Dear colleague,

The seven problems below lead from the Schr\"odinger equation to the angular distribution and the cross section of fast electrons scattered by a small void in a model of an aluminium line.

Here are my conventions. A spinless particle of mass $m$, wave number $k$, speed $v=\hbar k/m$ and kinetic energy $E=\hbar^2k^2/2m$ scatters elastically from a fixed, real, bounded, spherically symmetric potential energy $V(r)$ that falls off faster than any power of $r$. The time factor is $e^{-iEt/\hbar}$, and the incident wave vector $\mathbf k$ points along $z$. The amplitude $f$ is defined by the form of the wave at large distance,
\begin{equation}
\psi\simeq e^{ikz}+f(\theta)\,\frac{e^{ikr}}{r},\qquad \frac{d\sigma}{d\Omega}=|f(\theta)|^2 ,
\label{eq:def}
\end{equation}
where $\theta$ is the scattering angle. A strength $V_0<0$ means a well and $V_0>0$ a barrier. The motion is nonrelativistic until Problem 6.

\subsection*{Problem 1. The first Born amplitude}

Find $f$ to first order in $V$ as a single radial integral, and write the cross section as an integral over the wave vector transfer.

\textit{Solution.} The stationary Schr\"odinger equation is
\begin{equation}
(\nabla^2+k^2)\,\psi=\frac{2m}{\hbar^2}\,V\psi .
\label{eq:schr}
\end{equation}
The outgoing solution of $(\nabla^2+k^2)G=\delta(\mathbf r)$ is $G=-e^{ikr}/4\pi r$. Adding the incident wave to the wave that the right side of \eqref{eq:schr} generates gives the Lippmann--Schwinger equation,
\begin{equation}
\psi(\mathbf r)=e^{ikz}-\frac{m}{2\pi\hbar^2}\int\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,V(r')\,\psi(\mathbf r')\,d^3r' .
\label{eq:ls}
\end{equation}
Far from the scatterer, $k|\mathbf r-\mathbf r'|\simeq kr-\mathbf k'\cdot\mathbf r'$, where $\mathbf k'=k\,\mathbf r/r$ points at your detector. Comparison with \eqref{eq:def} yields
\begin{equation}
f=-\frac{m}{2\pi\hbar^2}\int e^{-i\mathbf k'\cdot\mathbf r}\,V(r)\,\psi(\mathbf r)\,d^3r .
\label{eq:f}
\end{equation}
Substituting \eqref{eq:ls} repeatedly into \eqref{eq:f} generates the Born series, with one more power of $V$ at each step. Its first term follows from the premise that $\psi$ may be replaced by $e^{ikz}$ inside the potential:
\begin{equation}
f=-\frac{m}{2\pi\hbar^2}\int e^{-i\mathbf q\cdot\mathbf r}\,V(r)\,d^3r,\qquad \mathbf q=\mathbf k'-\mathbf k,\qquad q=2k\sin\frac{\theta}{2}.
\label{eq:born}
\end{equation}
With the polar axis along $\mathbf q$, the angular integral of the exponential is $4\pi\sin(qr)/qr$, so that
\begin{equation}
f(q)=-\frac{2m}{\hbar^2q}\int_0^\infty r\,V(r)\sin qr\,dr .
\label{eq:radial}
\end{equation}
From $q^2=2k^2(1-\cos\theta)$ we have $q\,dq=k^2\sin\theta\,d\theta$. The cross section for transfers up to $Q$ is therefore
\begin{equation}
\sigma(Q)=\frac{2\pi}{k^2}\int_0^{Q}|f(q)|^2\,q\,dq ,
\label{eq:sigma}
\end{equation}
and the total cross section $\sigma$ is its value at $Q=2k$. At this order $f$ is linear in $V$, so a well and a barrier of the same shape and magnitude give you the same intensities.

\subsection*{Problem 2. The Gaussian potential}

Find the amplitude and the total cross section for $V=V_0\,e^{-r^2/a^2}$.

\textit{Solution.} The integral in \eqref{eq:born} factorises in Cartesian coordinates. Completing the square in each factor gives
\begin{equation}
\int_{-\infty}^{\infty}e^{-x^2/a^2-iq_xx}\,dx=\sqrt\pi\,a\,e^{-q_x^2a^2/4}.
\end{equation}
The product of the three factors is $\pi^{3/2}a^3e^{-q^2a^2/4}$, and hence
\begin{equation}
f_G(q)=-\frac{\sqrt\pi\,mV_0a^3}{2\hbar^2}\,e^{-q^2a^2/4}.
\label{eq:fG}
\end{equation}
Its magnitude falls monotonically with angle and has no zero. Equation \eqref{eq:sigma} requires the integral of $q\,e^{-q^2a^2/2}$ from $0$ to $Q$, which is $(1-e^{-Q^2a^2/2})/a^2$. Thus
\begin{equation}
\sigma_G(Q)=\frac{\pi^2m^2V_0^2a^4}{2\hbar^4k^2}\left(1-e^{-Q^2a^2/2}\right),
\label{eq:sGQ}
\end{equation}
and at $Q=2k$
\begin{equation}
\sigma_G=\frac{\pi^2m^2V_0^2a^4}{2\hbar^4k^2}\left(1-e^{-2k^2a^2}\right).
\label{eq:sG}
\end{equation}

\subsection*{Problem 3. The square well}

Find the amplitude for $V=V_0$ at $r<a$ and $V=0$ outside. Give its forward value and its first zero.

\textit{Solution.} One integration by parts gives
\begin{equation}
\int_0^a r\sin qr\,dr=\frac{\sin qa-qa\cos qa}{q^2},
\end{equation}
so that \eqref{eq:radial} becomes
\begin{equation}
f_S(q)=-\frac{2mV_0}{\hbar^2}\,\frac{\sin qa-qa\cos qa}{q^3}.
\label{eq:fS}
\end{equation}
Put $x=qa$ and $g(x)=\sin x-x\cos x$. The expansion of $g$ begins with $x^3/3$, so
\begin{equation}
f_S(0)=-\frac{2mV_0a^3}{3\hbar^2},
\label{eq:f0}
\end{equation}
which is $-m/2\pi\hbar^2$ times the volume integral of $V$, as \eqref{eq:born} demands.

Since $g'(x)=x\sin x$, the function $g$ rises from $0$ to $\pi$ on the interval from $0$ to $\pi$, and then falls to $-1$ at $3\pi/2$. Its first positive zero lies between $\pi$ and $3\pi/2$ and solves
\begin{equation}
\tan x_1=x_1,\qquad x_1=4.493.
\end{equation}
Provided that $2ka>x_1$, you see a dark ring at the angle $\theta_1$ given by
\begin{equation}
\sin\frac{\theta_1}{2}=\frac{x_1}{2ka}.
\label{eq:ring}
\end{equation}
This angle is independent of $V_0$.

\subsection*{Problem 4. Cross sections and their energy dependence}

Integrate the square-well intensity, find the share inside the first dark ring, and give the limits of both cross sections for small and large $ka$.

\textit{Solution.} Introduce the spherical Bessel functions $j_0=\sin x/x$ and $j_1=g(x)/x^2$. Then $f_S=-(2mV_0a^3/\hbar^2)\,j_1/x$, and \eqref{eq:sigma} reads
\begin{equation}
\sigma_S(Q)=\frac{8\pi m^2V_0^2a^4}{\hbar^4k^2}\int_0^{Qa}\frac{j_1^2}{x}\,dx .
\end{equation}
Differentiation gives $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$, whence $(j_0^2+j_1^2)'=-4j_1^2/x$. At the origin $j_0^2+j_1^2=1$. The integral is therefore $F(Qa)/4$, with
\begin{equation}
F(x)=1-j_0^2-j_1^2=1-\frac1{x^2}+\frac{\sin2x}{x^3}-\frac{\sin^2x}{x^4},
\label{eq:F}
\end{equation}
and the partial and total cross sections are
\begin{equation}
\sigma_S(Q)=\frac{2\pi m^2V_0^2a^4}{\hbar^4k^2}\,F(Qa),\qquad
\sigma_S=\frac{2\pi m^2V_0^2a^4}{\hbar^4k^2}\,F(2ka).
\label{eq:sS}
\end{equation}
At the first zero $j_1=0$ and $j_0^2=\cos^2x_1=1/(1+x_1^2)$. The share of the scattering inside the dark ring is then
\begin{equation}
\frac{F(x_1)}{F(2ka)}=\frac{x_1^2}{(1+x_1^2)\,F(2ka)}.
\label{eq:share}
\end{equation}

For $ka\ll1$ use $F(x)\simeq2x^2/9$ and $1-e^{-2k^2a^2}\simeq2k^2a^2$. Both cross sections reduce to $4\pi|f(0)|^2$: the scattering is isotropic and independent of energy.

For $ka\gg1$ both $F(2ka)$ and the bracket in \eqref{eq:sG} tend to $1$. With $v=\hbar k/m$,
\begin{equation}
\sigma_G\simeq\frac{\pi^2V_0^2a^4}{2\hbar^2v^2},\qquad
\sigma_S\simeq\frac{2\pi V_0^2a^4}{\hbar^2v^2}.
\label{eq:highv}
\end{equation}
The nonrelativistic relation $v^2=2E/m$ turns these into
\begin{equation}
\sigma_G\simeq\frac{\pi^2mV_0^2a^4}{4\hbar^2E},\qquad
\sigma_S\simeq\frac{\pi mV_0^2a^4}{\hbar^2E}.
\label{eq:highE}
\end{equation}
The common factor $1/E$ comes from the solid angle. The forward amplitude does not depend on $k$, while the scattering is confined to a cone of opening angle of order $1/ka$, whose solid angle is proportional to $1/k^2$.

\subsection*{Problem 5. The small parameter}

For the square well with $ka\gg1$ and $|V_0|\ll E$, find the condition under which the wave inside the potential stays close to the incident wave, and compare the resulting cross section with \eqref{eq:highv}.

\textit{Solution.} Write $\psi=e^{ikz}\phi$ in \eqref{eq:schr}:
\begin{equation}
2ik\,\frac{\partial\phi}{\partial z}+\nabla^2\phi=\frac{2m}{\hbar^2}\,V\phi .
\end{equation}
I take as a premise that the wave crosses the sphere along straight rays, which means dropping $\nabla^2\phi$. What remains is $i\hbar v\,\partial\phi/\partial z=V\phi$, with the solution
\begin{equation}
\phi=\exp\left(-\frac{i}{\hbar v}\int_{-\infty}^{z}V\,dz'\right).
\end{equation}
A ray at distance $\rho<a$ from the axis has a chord $2au$ inside the sphere, where $u=(1-\rho^2/a^2)^{1/2}$. It emerges with
\begin{equation}
\phi=e^{-i\chi u},\qquad \chi=\frac{2V_0a}{\hbar v}.
\label{eq:chi}
\end{equation}
Along every ray $|\phi-1|\le|\chi|$, so the premise of Problem 1 becomes $|\chi|\ll1$.

To obtain the cross section, insert $V\phi=i\hbar v\,\partial\phi/\partial z$ into \eqref{eq:f} at $\theta=0$ and integrate over $z$. The ring of rays between $u$ and $u+du$ has area $2\pi a^2u\,du$, so
\begin{equation}
f_{\rm ray}(0)=ika^2\int_0^1\left(1-e^{-i\chi u}\right)u\,du .
\end{equation}
For a real potential the optical theorem, $\sigma=(4\pi/k)\,\mathrm{Im}\,f(0)$, then gives
\begin{equation}
\sigma_{\rm ray}=4\pi a^2\int_0^1(1-\cos\chi u)\,u\,du
=2\pi a^2\left[1-\frac{2\sin\chi}{\chi}+\frac{2(1-\cos\chi)}{\chi^2}\right].
\label{eq:ray}
\end{equation}
Applying $y^2/2-y^4/24\le1-\cos y\le y^2/2$ under the integral, we find
\begin{equation}
1-\frac{\chi^2}{18}\le\frac{\sigma_{\rm ray}}{\pi a^2\chi^2/2}\le1 .
\label{eq:bound}
\end{equation}
The denominator $\pi a^2\chi^2/2$ equals $\sigma_S$ of \eqref{eq:highv}. Within the straight-ray premise, the higher orders in $V_0$ therefore lower the Born cross section by a fraction of at most $\chi^2/18$.

\subsection*{Problem 6. Relativistic electrons}

Carry the results over to an electron of rest mass $m_e$ and relativistic kinetic energy $E$, leaving its spin out.

\textit{Solution.} The total energy is $W=E+m_ec^2=\gamma m_ec^2$. For an electrostatic potential energy $V$ the stationary Klein--Gordon equation is
\begin{equation}
(W-V)^2\psi=\left(-\hbar^2c^2\nabla^2+m_e^2c^4\right)\psi .
\end{equation}
Expanding the square and setting $\hbar^2c^2k^2=W^2-m_e^2c^4$ gives
\begin{equation}
(\nabla^2+k^2)\,\psi=\frac{2\gamma m_e}{\hbar^2}\,V\left(1-\frac{V}{2W}\right)\psi .
\label{eq:kg}
\end{equation}
I drop the term $V/2W$, which changes the effective potential at any point by a fraction of at most $|V_0|/2W$. Equation \eqref{eq:kg} is then \eqref{eq:schr} with
\begin{equation}
m=\gamma m_e,\qquad k=\frac{\sqrt{E(E+2m_ec^2)}}{\hbar c},\qquad
v=\frac{\hbar k}{m}=c\sqrt{1-\gamma^{-2}} .
\label{eq:rel}
\end{equation}
The incident and scattered waves have the same speed, so the ratio of their fluxes still gives $d\sigma/d\Omega=|f|^2$. All the formulas written with $m$, $k$ and $v$ carry over. At fixed $k$, the relativistic mass multiplies the Born amplitudes by $\gamma$ and the cross sections by $\gamma^2$.

Equation \eqref{eq:highE} used $v^2=2E/m_e$ and so needs $E\ll m_ec^2$. For your electrons the law is the $1/v^2$ of \eqref{eq:highv}, which tends to a constant as $v$ approaches $c$.

\subsection*{Problem 7. A void in a model aluminium line}

I represent the metal by a uniform, unbounded, nonabsorbing medium without a lattice, with an assumed mean inner potential $U=13$~V. It contains an empty spherical void of assumed radius $a=1$~nm. All the numbers below belong to this model. Electrons travel through the medium with kinetic energy $E=200$~keV.

(a) Check the premises. (b) Find the forward amplitude, the dark ring and the cross section. (c) Compare with a diffuse void of the same central height and the same missing volume, including the share of scattered electrons that miss an aperture of half-angle $\theta_A=1.0$~mrad. (d) Compare the cross section with that at 100~keV.

\textit{Solution.} (a) An electron has charge $-e$, so its potential energy is $-eU$ in the medium and zero in the void. The potential of Problem 1 must vanish at large distance, so I shift the zero of energy to the medium. The void is then a square barrier of height
\begin{equation}
V_0=+eU=13\ \mathrm{eV}.
\end{equation}
Equation \eqref{eq:rel} gives $\gamma=1.391$, $v/c=0.695$ and a wavelength $2\pi/k=2.51$~pm. The parameters of Problem 5 are
\begin{equation}
ka=2505,\qquad \chi=0.189.
\end{equation}
The fraction $V_0/2W$ dropped in Problem 6 is 9.1 parts per million, and $V_0/E$ is 65 parts per million. The straight-ray cross section \eqref{eq:ray} lies 0.20 percent below its Born value, within the bound \eqref{eq:bound}.

(b) From \eqref{eq:f0} and \eqref{eq:ring},
\begin{equation}
f_S(0)=-158\ \mathrm{nm},\qquad \theta_1=1.79\ \mathrm{mrad}.
\end{equation}
The amplitude is negative because the void repels the electron. By \eqref{eq:share}, 95.3 percent of the scattered electrons fall inside the dark ring. The factor $F(2ka)$ differs from $1$ by less than one part per million, and \eqref{eq:sS} gives
\begin{equation}
\sigma_S=0.0564\ \mathrm{nm}^2 ,
\end{equation}
or 1.80 percent of the geometric area $\pi a^2$. The relativistic mass contributes a factor $\gamma^2=1.94$ to this value.

(c) Take $V=V_0e^{-r^2/b^2}$. Equal missing volume means $\pi^{3/2}b^3=4\pi a^3/3$, so
\begin{equation}
b=\left(\frac{4}{3\sqrt\pi}\right)^{1/3}a=0.909\ \mathrm{nm}.
\end{equation}
The phase lag on the axis is $\sqrt\pi\,V_0b/\hbar v=0.153$, smaller than $\chi$, so the condition of Problem 5 is met at least as well as for the sharp void. The two potentials have equal volume integrals and hence equal forward amplitudes. By \eqref{eq:highv} their cross sections are in the ratio
\begin{equation}
\frac{\sigma_G}{\sigma_S}\simeq\frac{\pi}{4}\left(\frac ba\right)^4=0.537.
\end{equation}
The aperture passes transfers up to $Q=2k\sin(\theta_A/2)$, and the share that misses it is $1-\sigma(Q)/\sigma$. Equations \eqref{eq:sS} and \eqref{eq:sGQ}, the latter with $b$ in place of $a$, give the following values.
\begin{center}
\begin{tabular}{lcc}
 & sharp void & diffuse void\\
\hline
forward amplitude (nm) & −158 & −158\\
total cross section (nm$^2$) & 0.0564 & 0.0303\\
share outside the aperture (percent) & 22.9 & 7.46\\
first dark ring (mrad) & 1.79 & none
\end{tabular}
\end{center}
The forward intensity cannot tell you which of the two profiles you have. The dark ring and the share outside the aperture can.

The two intensities start from the same forward value and then part: that of the diffuse void falls smoothly and is much the weaker at the edge of the aperture, while that of the sharp void vanishes at $\theta_1=1.79$~mrad and rises again to a faint maximum. The figure shows $d\sigma/d\Omega=|f|^2$ against $\theta$ on a logarithmic intensity scale, from \eqref{eq:fS} with $a=1$~nm and from \eqref{eq:fG} with $b=0.909$~nm in place of $a$, both for $E=200$~keV and $U=13$~V.

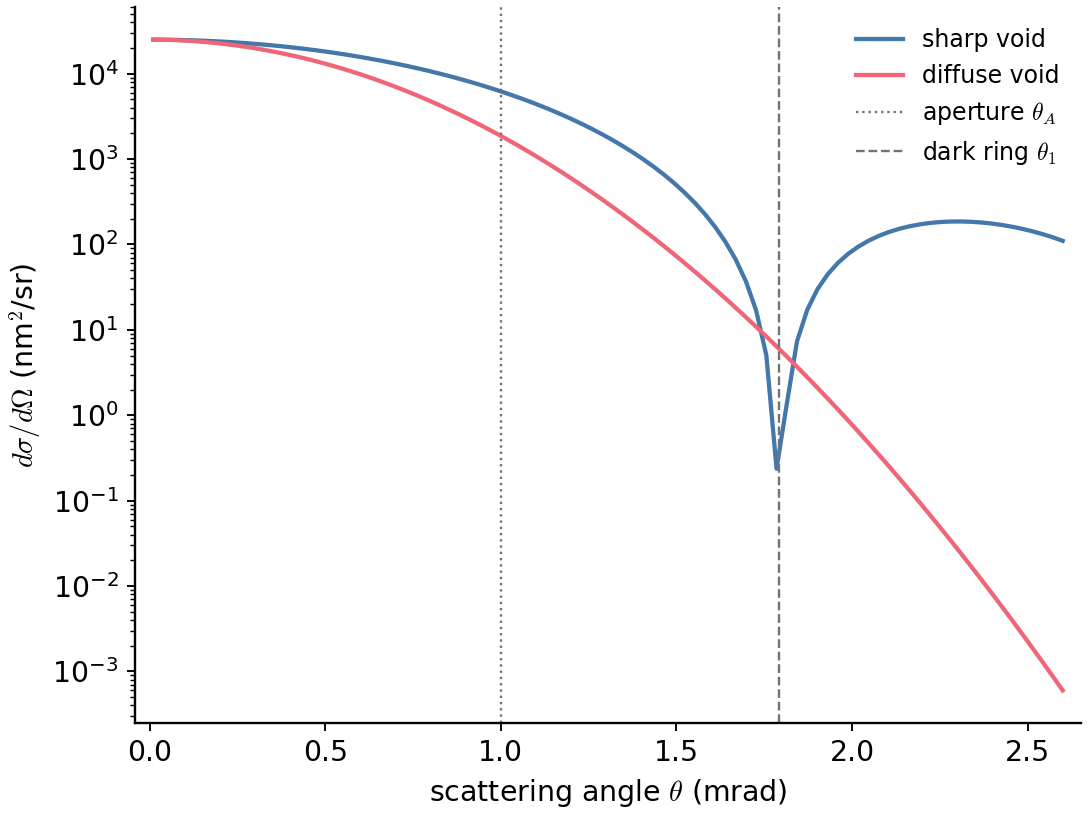

(d) By \eqref{eq:highv}, raising the energy from 100 to 200~keV multiplies either cross section by the inverse ratio of the squared speeds, which is 0.622. This is larger than the factor 0.50 that the nonrelativistic law \eqref{eq:highE} would give.

For a sharp void with $ka\gg1$ and $|\chi|\ll1$, you can finally invert \eqref{eq:ring} and \eqref{eq:highv}:
\begin{equation}
a=\frac{x_1}{2k\sin(\theta_1/2)},\qquad
U=\frac{\hbar v}{e\,a^2}\sqrt{\frac{\sigma_S}{2\pi}} .
\end{equation}
The angle of the dark ring gives you the radius of the void, and the total cross section then gives you the mean inner potential of the medium around it.